Dear colleague,

Here is where the vapour etch rate of an oxide peaks with temperature, and how the peak moves with each parameter.

Take a model oxide in hydrogen fluoride vapour, with one adsorbate limiting the rate. I assume Langmuir equilibrium on identical, independent sites, undisturbed by the reaction, and an etch rate $r$ proportional to the coverage $\theta$:

$$r=k_0e^{-E/RT}\theta,\qquad \theta=\frac{Kp}{1+Kp},\qquad K=K_0e^{q/RT}.$$

Here $R$ is the gas constant, $E$ the molar activation energy and $q$ the molar heat released on adsorption. I take $E$, $q$, $k_0$ and $K_0$ as positive constants. The adsorbate's partial pressure $p$ at the surface stays fixed as the temperature $T$ changes. Everything below rests on these premises.

**Dimensionless groups**

The seven quantities $r,k_0,p,K_0,E,q,RT$ involve three independent dimensions: speed, pressure and molar energy. Four groups remain: $r/k_0$ and

$$x=\frac{q}{RT},\qquad \epsilon=\frac Eq,\qquad a=K_0p.$$

With $u=Kp=ae^x$ we have $r/k_0=e^{-\epsilon x}u/(1+u)$, so

$$\frac{d\ln r}{dx}=1-\theta-\epsilon,\qquad \frac{d^2\ln r}{dx^2}=-\theta(1-\theta)<0.$$

A stationary point is therefore the unique maximum. It has coverage $\theta_*=1-\epsilon$, hence $u=(1-\epsilon)/\epsilon$, and

$$\boxed{T_{\max}=\frac{q}{RL},\qquad L=\ln\frac{q-E}{EK_0p}}$$

This requires $q>E$ and $L>0$, together equivalent to $\epsilon<\epsilon_c=1/(1+a)$. Otherwise the rate rises at every temperature. Substitution gives the peak rate:

$$\frac{r_*}{k_0}=(1-\epsilon)e^{-\epsilon L}=a^\epsilon\epsilon^\epsilon(1-\epsilon)^{1-\epsilon}.$$

**Cold and hot limits**

On the cold side, $u\gg1$, the surface saturates:

$$r=k_0e^{-E/RT}\left[1-u^{-1}+O(u^{-2})\right].$$

On the hot side, $u\ll1$, which needs $a\ll1$ because $u>a$:

$$r=k_0K_0p\,e^{(q-E)/RT}\left[1-u+O(u^2)\right].$$

The apparent activation energy, $-q\,d\ln r/dx=E-q(1-\theta)$, thus passes from $E$ towards $E-q$. The order in pressure, $\partial\ln r/\partial\ln p=1-\theta$, passes from zero towards one.

For $a<1$ the two leading terms cross at $u=1$, where each is twice the rate. This half-coverage temperature is

$$T_{1/2}=\frac{q}{R\Lambda},\qquad \Lambda=\ln\frac1a.$$

Since $L=\Lambda+b$ with $b=\ln[(1-\epsilon)/\epsilon]$, the peak lies below the crossover for $\epsilon<1/2$ and above it for $1/2<\epsilon<\epsilon_c$.

**Near the peak**

Putting $y=x-L$ removes the pressure from the shape:

$$\frac{r_*}{r}=(1-\epsilon)e^{\epsilon y}+\epsilon e^{-(1-\epsilon)y}.$$

Expansion gives

$$\ln\frac r{r_*}=-\epsilon(1-\epsilon)\left[\frac{y^2}{2}-(1-2\epsilon)\frac{y^3}{6}+O(y^4)\right].$$

To first order $y=-q(T-T_{\max})/(RT_{\max}^2)$, so the top is Gaussian in temperature, with standard deviation

$$\sigma_T=\frac{RT_{\max}^2}{\sqrt{E(q-E)}}.$$

**Low and high pressure**

Write $L=\ln(p_c/p)$, with $p_c=(q-E)/(EK_0)$. Then $d\ln T_{\max}/d\ln p=1/L$, while $r_*\propto p^\epsilon$. At low pressure, $\Lambda\gg|b|$,

$$T_{\max}=T_{1/2}\left[1-\frac b\Lambda+O\!\left(\frac{b^2}{\Lambda^2}\right)\right],$$

so the peak follows the crossover, and both fall logarithmically as $p\to0$. At the other end, with $\delta=1-p/p_c$ small and positive, $L=\delta+\delta^2/2+\dots$ gives

$$T_{\max}=\frac qR\left[\frac1\delta-\frac12+O(\delta)\right].$$

The peak escapes to infinite temperature at $p_c$. Weak and strong pressure dependence meet at $L=1$, that is, at $p=p_c/e$.

**Small and large barrier**

Hold $q$ and $a$ fixed. As $\epsilon\to0$,

$$L=\ln\frac1{\epsilon a}-\epsilon+O(\epsilon^2),\qquad \ln\frac{r_*}{k_0}=-\epsilon\left[1+\ln\frac1{\epsilon a}\right]+O(\epsilon^2).$$

The peak moves towards zero temperature and its height approaches $k_0$. Near the upper limit put $z=(\epsilon_c-\epsilon)(1+a)^2/a$. Then $L=z-\frac{1-a}{2(1+a)}z^2+O(z^3)$, and

$$T_{\max}=\frac qR\left[\frac1z+\frac{1-a}{2(1+a)}+O(z)\right].$$

For $a<1$ the barrier term $b$ in $L=\Lambda+b$ equals $\Lambda$ at $\epsilon=a/(1+a)$ and $-\Lambda$ at $\epsilon=\epsilon_c$. Between these values, where $|b|\ll\Lambda$, the barrier enters $T_{\max}$ through the small correction $b/\Lambda$.

**Numbers for your setting**

Take $p$ = 5 kPa in a gas near atmospheric total pressure. I assume $q$ = 50 kJ/mol, $E$ = 20 kJ/mol, $K_0$ = 1 × 10⁻¹¹ Pa⁻¹ and $k_0$ = 1000 nm/s, so the results belong to this model.

Then $\epsilon$ = 0.40, $a$ = 5.0 × 10⁻⁸, $\Lambda$ = 16.8 and $b$ = 0.405, which places you in the low-pressure regime. The crossover $T_{1/2}$ is 357.7 K. The first correction lowers this estimate of the peak to 349.1 K, against $T_{\max}$ = 349.3 K from the full formula, at coverage 0.60. The table adds a lower and a higher pressure.

| $p$ (kPa) | $T_{\max}$ (K) | $r_*$ (nm/s) | $\sigma_T$ (K) |
|---|---|---|---|
| 0.5 | 308 | 0.244 | 32.2 |
| 5 | 349 | 0.613 | 41.4 |
| 50 | 403 | 1.54 | 55.2 |

At 5 kPa the full shape keeps the rate above 0.9 of its peak from 330 K to 369 K. The leading cold term exceeds the rate by the fraction $1/u$, which is 3.9 % at 300 K. The leading hot term exceeds it by the fraction $u$, which is 3.2 % at 450 K.

To determine the parameters, locate the peak at several pressures. The model makes $1/T_{\max}$ linear in $\ln p$ with slope $-R/q$, and $\ln r_*$ linear in $\ln p$ with slope $E/q$. These two slopes give you $q$ and $E$; the position and height of any one peak then give $K_0$ and $k_0$.

How does the peak move as you change the pressure? The plot shows the full rate against temperature at 0.5, 5 and 50 kPa, with $q$ = 50 kJ/mol, $E$ = 20 kJ/mol and $K_0$ and $k_0$ as above. The higher the pressure, the longer the rate follows the common cold limit $k_0e^{-E/RT}$ before it turns over, so the peak climbs along the line $(1-\epsilon)k_0e^{-E/RT}$, from 308 K at the lowest pressure to 403 K at the highest.

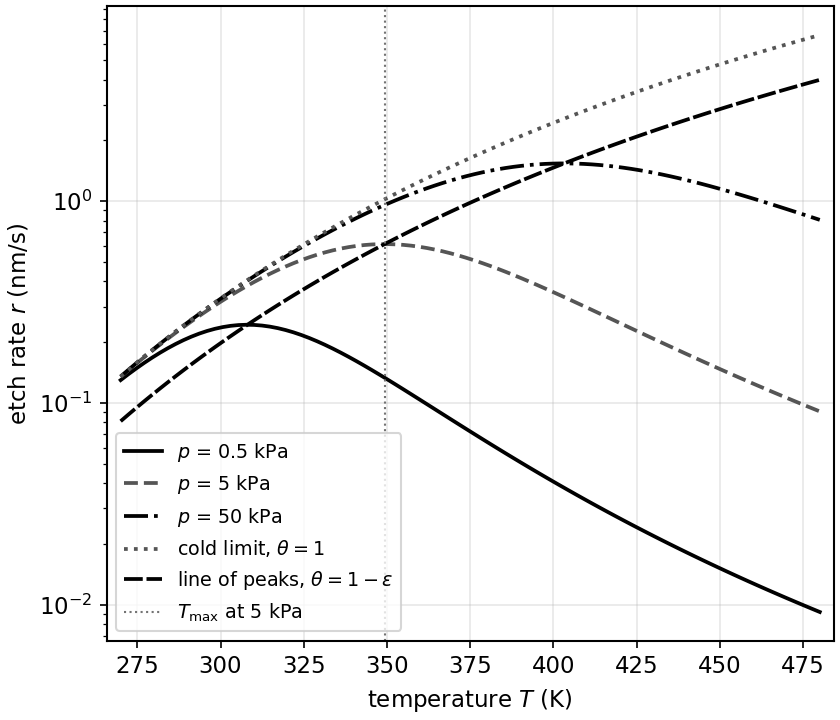

